Dear colleague,

When a 1s exponential orbital on one nucleus is expanded in spherical harmonics about another, the part of its norm that lies beyond angular momentum L falls, for large L, as the fifth power of 1/L. I shall derive the expansion coefficients, which are Löwdin's alpha functions, prove this law with an upper and a lower bound, and evaluate it for a model of the fluorine 1s core seen from the boron nucleus of BF₃.

1. Premises and conventions

Put the origin at the expansion centre A, and the nucleus B on the polar axis at a distance R > 0. A point has the distance r from A and the polar angle θ, and I write μ = cos θ. By the law of cosines its distance from B is

s = √(r² + R² − 2rRμ).   (1)

The orbital is the normalized 1s Slater function ψ = √(ζ³/π) exp(−ζs), with ζ > 0. Its slope with respect to s does not vanish at s = 0, so it has a conical point at B, the cusp. I hold ψ fixed and place no restriction on the radial functions about A. The one approximation to be studied is the omission of all angular momenta l greater than L.

I use the abbreviations

a = ζR,   ν = l + 1/2,   M = L + 1,
r₁ = min(r, R),   r₂ = max(r, R),   ρ = r₁/r₂.

The Legendre polynomials P_l have P_l(1) = 1. They are orthogonal on −1 ≤ μ ≤ 1, where the integral of P_l² is 2/(2l + 1). J_ν is the Bessel function, j_l(x) = √(π/(2x)) J_ν(x) is the spherical Bessel function, and I_ν and K_ν are the modified Bessel functions. An integral without written limits runs from 0 to ∞, a sum without limits runs over l = 0, 1, 2, …, and f ~ g means that f/g tends to 1.

Since ψ is symmetric about the axis, its expansion contains Legendre polynomials alone. I define the alpha functions by

exp(−ζs) = Σ α_l(r) P_l(μ),   (2)

with the normalization constant of ψ kept outside. Terms of different l are orthogonal, and the integral of P_l² over all directions is 4π/(2l + 1). The term l therefore contributes to the norm ∫ψ² dV, taken over all space, the amount

n_l = [4ζ³/(2l + 1)] ∫ α_l(r)² r² dr,   (3)

and the completeness of the P_l gives Σ n_l = 1. Let ψ_L be the expansion of ψ cut off after l = L, without renormalization. Its norm deficit is

D_L = 1 − (n_0 + … + n_L) = n_(L+1) + n_(L+2) + … = ‖ψ − ψ_L‖².   (4)

If χ is any function built from harmonics with l ≤ L about A, it is orthogonal to ψ − ψ_L, so that ‖ψ − χ‖² = D_L + ‖ψ_L − χ‖². No choice of radial basis can thus bring the squared error below D_L. A rotation about A mixes the harmonics of one l among themselves, so n_l and D_L also hold for a bond that does not lie along your polar axis, provided that all 2l + 1 harmonics of each l are kept.

2. The alpha functions as integrals over s

Multiply (2) by one Legendre polynomial and integrate over μ. Orthogonality leaves one term:

α_l(r) = [(2l + 1)/2] ∫ exp(−ζs) P_l(μ) dμ,   μ from −1 to 1.

At fixed r > 0, equation (1) gives μ = (r² + R² − s²)/(2rR) and dμ = −s ds/(rR). As μ rises from −1 to 1, s falls from r + R to |r − R|. Exchanging the limits removes the minus sign, and we obtain

α_l(r) = [(2l + 1)/(2rR)] ∫ exp(−ζs) P_l((r² + R² − s²)/(2rR)) s ds,
with s from |r − R| to r + R.   (5)

The integrand is an exponential times a polynomial of degree 2l + 1 in s, so each α_l is an elementary function. For l = 0 the antiderivative of s exp(−ζs) is −(1 + ζs) exp(−ζs)/ζ², and

α_0(r) = [(1 + ζ|r − R|) exp(−ζ|r − R|) − (1 + ζ(r + R)) exp(−ζ(r + R))]/(2ζ²rR).

The lower limit in (5) reaches s = 0 when r = R, that is, on the sphere about A that passes through the cusp.

3. What the cusp contributes

In the series exp(−ζs) = 1 − ζs + ζ²s²/2 − …, an even power of s is a polynomial in μ by (1), and has a finite Legendre expansion. The first term with an infinite expansion is −ζs, the term that makes the cusp. I call its Legendre coefficients β_l(r).

For ρ < 1 the generating function of the Legendre polynomials gives 1/s = (1/r₂) Σ ρ^l P_l(μ). Multiply this by s² = r₂²(1 + ρ² − 2ρμ) and use the recurrence (2l + 1)μP_l = (l + 1)P_(l+1) + lP_(l−1). The coefficient of P_l in s/r₂ is then

ρ^l [1 − 2l/(2l − 1)] + ρ^(l+2) [1 − 2(l + 1)/(2l + 3)].

The brackets equal −1/(2l − 1) and 1/(2l + 3), so

β_l(r) = ζr₂ [ρ^l/(2l − 1) − ρ^(l+2)/(2l + 3)].   (6)

Because s is continuous, (6) extends to ρ = 1. At a fixed r ≠ R the factor ρ^l makes β_l fall geometrically with l. At r = R that factor is 1, and what remains is a power law:

β_l(R) = 4a/[(2l − 1)(2l + 3)] = a/(ν² − 1).   (7)

To see the radial shape, put r = R exp(u/ν), so that ρ = exp(−|u|/ν). Equation (6) becomes

β_l = [a/(ν² − 1)] exp(u/(2ν) − |u|) [cosh(u/ν) + ν sinh(|u|/ν)].

For large l at fixed u this gives β_l ~ (a/ν²)(1 + |u|) exp(−|u|). You can picture it as a shell around r = R with a height a/ν² and a thickness of order R/ν.

Insert this limiting shape in (3), with r² dr replaced by its limiting form R³ du/ν. The integral of (1 + |u|)² exp(−2|u|) over all real u is 2(1/2 + 1/2 + 1/4) = 5/2, and the resulting estimate of n_l is

(2ζ³/ν) (a²/ν⁴) (R³/ν) (5/2) = 5a⁵/ν⁶.   (8)

Four powers of 1/ν come from the squared height, one from the thickness and one from the angular integral. So far this concerns the linear term. The next two sections prove that the whole exponential obeys the same laws.

4. Integrals with positive integrands

The three-dimensional Fourier transform of exp(−ζs), taken about B, is

(4π/k) ∫ s exp(−ζs) sin(ks) ds = 8πζ/(k² + ζ²)².

Inverting the transform and integrating over the directions of the wave vector gives

exp(−ζs) = (4ζ/π) ∫ k² j_0(ks)/(k² + ζ²)² dk.

The addition theorem for spherical Bessel functions moves the centre from B to A:

j_0(ks) = Σ (2l + 1) j_l(kr) j_l(kR) P_l(μ).   (9)

At r = R and μ = 1 it says that Σ (2l + 1) j_l(x)² = 1. With |P_l| ≤ 1 and the Cauchy–Schwarz inequality, the absolute values of the terms in (9) therefore add up to at most 1. Since k²/(k² + ζ²)² is integrable, dominated convergence lets us exchange sum and integral. The series (2) thus converges at every point, the cusp included, and its coefficients are

α_l(r) = (2l + 1)(4ζ/π) ∫ k² j_l(kr) j_l(kR)/(k² + ζ²)² dk.   (10)

At r = R the substitution x = kR gives

α_l(R) = (2l + 1)(4a/π) ∫ x² j_l(x)²/(x² + a²)² dx.   (11)

For the norm I use Parseval's theorem for the spherical Bessel transform: if g(r) = ∫ h(k) j_l(kr) k² dk and h is square integrable with the weight k², then ∫ g² r² dr = (π/2) ∫ h² k² dk. In (10) we have h = (2l + 1)(4ζ/π) j_l(kR)/(k² + ζ²)², which meets the condition. Equation (3) becomes

n_l = (2l + 1)(32a⁵/π) ∫ x² j_l(x)²/(x² + a²)⁴ dx.   (12)

Both integrands are non-negative. Hence α_l(R) and n_l are positive, and D_L decreases strictly with L. You can also see that ζ and R enter these quantities through their product a alone.

5. Bounds on each term

For t ≥ 0 and q > 0 the function (1 + t)^(−q) is decreasing and convex, so it lies between its tangent 1 − qt and the constant 1. Taking t = a²/x², with q = 2 and q = 4, gives

x⁻² − 2a²x⁻⁴ ≤ x²/(x² + a²)² ≤ x⁻²,
x⁻⁶ − 4a²x⁻⁸ ≤ x²/(x² + a²)⁴ ≤ x⁻⁶.   (13)

The integrals that now arise are cases of the Weber–Schafheitlin integral, which for a positive integer p and ν > p reads

∫ J_ν(x)² x^(−2p−1) dx = c_p Γ(ν − p)/Γ(ν + p + 1),
c_p = (2p)!/[2^(2p+1) (p!)²].

The ratio of gamma functions is 1/(νQ_p), where

Q_p = (ν² − 1)(ν² − 4) … (ν² − p²).

With j_l² = πJ_ν²/(2x) and 2l + 1 = 2ν, it follows that

(2l + 1) ∫ j_l(x)² x^(−2p) dx = πc_p/Q_p   for l ≥ p.   (14)

The constants we need are c₁ = 1/4, c₂ = 3/16, c₃ = 5/32 and c₄ = 35/256. Putting the first line of (13) into (11) and using (14) yields

a/Q₁ − 3a³/(2Q₂) ≤ α_l(R) ≤ a/Q₁   for l ≥ 2.   (15)

Putting the second line into (12) yields

5a⁵/Q₃ − 35a⁷/(2Q₄) ≤ n_l ≤ 5a⁵/Q₃   for l ≥ 4.   (16)

The upper bound in (15) is the cusp term (7). The lower bounds fall short of the upper ones by the fractions 3a²/[2(ν² − 4)] and 7a²/[2(ν² − 16)], and both fractions vanish as l grows at fixed a. Since Q_p ~ ν^(2p), we have proved that

α_l(R) ~ ζR/(l + 1/2)²,   n_l ~ 5(ζR)⁵/(l + 1/2)⁶.   (17)

The second law confirms the estimate (8). To leading order, l + 1/2 may be replaced by l in both.

6. Summing the omitted terms

The bounds can be summed in closed form. Define

T_p(z) = z/[(z² − 1/4)(z² − 9/4) … (z² − (p − 1/2)²)].

At z = l = ν − 1/2 the denominator is the product of the factors ν − p, ν − p + 1, …, ν + p − 1. At z = l + 1 each factor is larger by one. The common denominator of the two fractions is νQ_p, and the numerator of their difference is

(ν − 1/2)(ν + p) − (ν + 1/2)(ν − p) = (2p − 1)ν.

Thus T_p(l) − T_p(l + 1) = (2p − 1)/Q_p. In a sum over l the intermediate terms cancel, and T_p vanishes at infinity. For M ≥ p, the sum of 1/Q_p over all l ≥ M is therefore T_p(M)/(2p − 1).

Applied to (16), this places D_L between a⁵T₃(M) − (5/2)a⁷T₄(M) and a⁵T₃(M). Because T₄(M) = T₃(M)/(M² − 49/4), the result is

a⁵T₃(M) [1 − 5a²/(2(M² − 49/4))] ≤ D_L ≤ a⁵T₃(M)   for L ≥ 3.   (18)

As L grows at fixed a, the bracket tends to 1 and T₃(M) ~ M⁻⁵. This proves the law I announced:

D_L ~ [ζR/(L + 1)]⁵.   (19)

Its premises are a single fixed 1s exponential, unrestricted radial functions, and L + 1 large compared with both 1 and ζR. In this regime, doubling L + 1 divides the deficit by 32. The bounds (18) hold for every a > 0.

The same sum tells you how the amplitude at the nucleus converges. At B we have r = R and μ = 1, where (2) gives Σ α_l(R) = 1. The missing fraction of the amplitude, Δ_L = 1 − ψ_L(B)/ψ(B), is then the sum of α_l(R) over l > L. Summing (15) gives

aT₁(M) [1 − a²/(2(M² − 9/4))] ≤ Δ_L ≤ aT₁(M)   for L ≥ 1.   (20)

Hence Δ_L ~ ζR/(L + 1): the relative error of the amplitude at the cusp is asymptotically the fifth root of the norm deficit.

7. Closed forms for any l

To evaluate the individual terms I start from the standard Bessel integral, valid for r, R and ζ positive,

∫ k² j_l(kr) j_l(kR)/(k² + ζ²) dk = π I_ν(ζr₁) K_ν(ζr₂)/(2√(rR)).   (21)

The operator −(1/(2ζ)) ∂/∂ζ turns its left side into the integral in (10). On its right side use I_ν′(z) = I_(ν+1)(z) + (ν/z)I_ν(z) and K_ν′(z) = −K_(ν−1)(z) − (ν/z)K_ν(z). The terms with ν/z cancel, leaving

α_l(r) = [(2l + 1)/√(rR)] [r₂ I_ν(ζr₁) K_(ν−1)(ζr₂) − r₁ I_(ν+1)(ζr₁) K_ν(ζr₂)].   (22)

For the norm, set r = R in (21), which gives ∫ x² j_l(x)²/(x² + a²) dx = (π/2) I_ν(a)K_ν(a). Let Λ stand for the operator (1/a) d/da. Three applications of Λ turn 1/(x² + a²) into −48/(x² + a²)⁴, so (12) becomes

n_l = −(2l + 1)(a⁵/3) Λ³[I_ν(a) K_ν(a)].

Write the product as (a^(−ν) I_ν)(a^ν K_ν). By the derivative formulas above, Λ turns the first factor into a^(−ν−1) I_(ν+1) and the second into −a^(ν−1) K_(ν−1). Leibniz's rule then gives

n_l = (2l + 1)(a²/3) [I_ν K_(ν−3) − 3 I_(ν+1) K_(ν−2) + 3 I_(ν+2) K_(ν−1) − I_(ν+3) K_ν],   (23)

with every function taken at the argument a.

8. The limit of a compact orbital

For a compact orbital a is large, and the lower bound in (18) is negative as long as M² < 5a²/2 + 49/4. To describe the range in which M is comparable with a, I first write D_L as one finite integral.

Multiply (12) by P_l(μ) and sum over l. The addition theorem (9), at r = R, replaces the sum of (2l + 1) j_l(x)² P_l(μ) by j_0(xy), where y = √(2 − 2μ). For y > 0 we have the Fourier integral ∫ x² j_0(xy)/(x² + a²) dx = π exp(−ay)/(2y). Applying Λ³ as before gives

Σ n_l P_l(μ) = −(a⁵/3) Λ³[exp(−ay)/y] = (1 + w + w²/3) exp(−w),

where w = ay. Call the last expression S. Its derivative is dS/dw = −w(1 + w) exp(−w)/3, and by orthogonality n_l is (2l + 1)/2 times the integral of S P_l over μ.

The identity (2l + 1)P_l = P_(l+1)′ − P_(l−1)′ shows that the sum of (2l + 1)P_l from l = 0 to L is the derivative of P_L + P_(L+1). This combination vanishes at μ = −1 and equals 2 at μ = 1, where S = 1. Integration by parts therefore gives

n_0 + … + n_L = 1 − (1/2) ∫ (dS/dμ)(P_L + P_(L+1)) dμ,   μ from −1 to 1.

Changing the variable to w, which falls from 2a to 0 over this interval, we find

D_L = (1/6) ∫ w(1 + w) exp(−w) [P_L(μ) + P_(L+1)(μ)] dw,
with μ = 1 − w²/(2a²) and w from 0 to 2a.   (24)

Now let a and M grow together at a fixed ratio b = M/a. By the Mehler–Heine formula both Legendre polynomials tend to J_0(bw). They are bounded by 1, so dominated convergence lets us take the limit under the integral. The Laplace transform ∫ exp(−tw) J_0(bw) dw = (t² + b²)^(−1/2), differentiated once and twice with respect to t at t = 1, supplies

∫ w exp(−w) J_0(bw) dw = (1 + b²)^(−3/2),
∫ w² exp(−w) J_0(bw) dw = (2 − b²)(1 + b²)^(−5/2).

Their sum is 3(1 + b²)^(−5/2), and so

D_L → (1 + b²)^(−5/2),   b = (L + 1)/(ζR).   (25)

For large b this goes over into (19). In the compact limit, a deficit no larger than ε, with 0 < ε < 1, requires

L + 1 ≥ ζR √(ε^(−2/5) − 1).   (26)

At a fixed tolerance, the angular momentum you need thus grows in proportion to both the exponent and the distance from the expansion centre.

9. A fluorine 1s core about boron in BF₃

Take A at the boron nucleus and B at one fluorine nucleus. I model the core orbital by a single Slater function with an assumed exponent ζ = 8.7 bohr⁻¹, at an assumed distance R = 2.5 bohr, which is 1.32 Å. Then a = 21.75, and all the numbers below belong to this model.

The individual terms follow from (22) and (23). I list each beside its asymptotic form (17).

l | α_l(R) | a/ν² | n_l | 5a⁵/ν⁶
10 | 0.0162 | 0.197 | 0.0532 | 18.2
20 | 0.0167 | 0.0518 | 0.0234 | 0.328
40 | 0.00907 | 0.0133 | 0.00228 | 0.00551
80 | 0.00302 | 0.00336 | 7.00 × 10⁻⁵ | 8.94 × 10⁻⁵
160 | 8.22 × 10⁻⁴ | 8.44 × 10⁻⁴ | 1.34 × 10⁻⁶ | 1.42 × 10⁻⁶

Summing (23) as in (4) gives the deficits.

L | D_L | compact limit (25) | power law (19)
10 | 0.566 | 0.566 | 30.2
20 | 0.193 | 0.193 | 1.19
40 | 0.0227 | 0.0226 | 0.0420
80 | 0.00117 | 0.00117 | 0.00140
160 | 4.30 × 10⁻⁵ | 4.30 × 10⁻⁵ | 4.50 × 10⁻⁵

The compact limit agrees with D_L to within one percent in every row. At L = 10, where M is smaller than a, more than half of the norm is missing. At L = 160 the bounds (18) confine the deficit between 4.296 × 10⁻⁵ and 4.501 × 10⁻⁵, the sum gives 4.302 × 10⁻⁵, and the power law exceeds that value by 4.6 percent.

Suppose you can tolerate a deficit of ε = 0.001. Condition (26) asks for L = 83. The sum confirms that this is the smallest sufficient value, since it gives a deficit of 0.001048 at L = 82 and of 9.905 × 10⁻⁴ at L = 83. At that cut the values of α_l(R) add up to 0.749, so Δ_L = 0.251. The truncated orbital then holds 99.90 percent of the norm, while its density at the fluorine nucleus, which is (1 − Δ_L)² times that of ψ, reaches 56.1 percent of the full value.

The norm deficit D_L is plotted against M = L + 1 on logarithmic axes for a = 21.75, with the five tabulated sums as points and the tolerance ε = 0.001 as a horizontal line. You can see the points follow the compact limit (25), which bends from a deficit of order one into the fifth-power decline as M passes a. The straight line of the power law (19) lies above them and becomes a good estimate only when M is several times a.

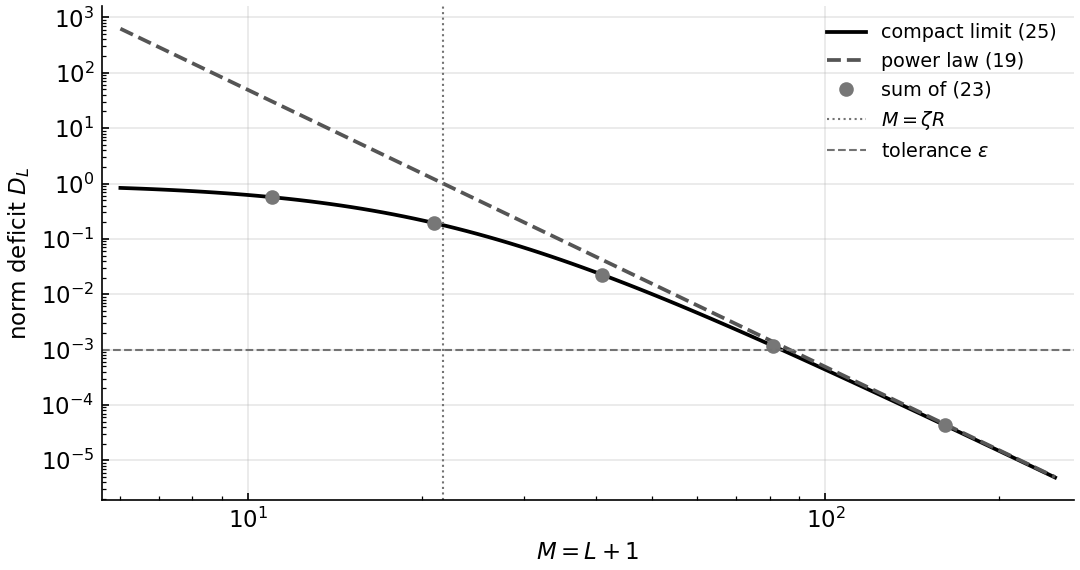

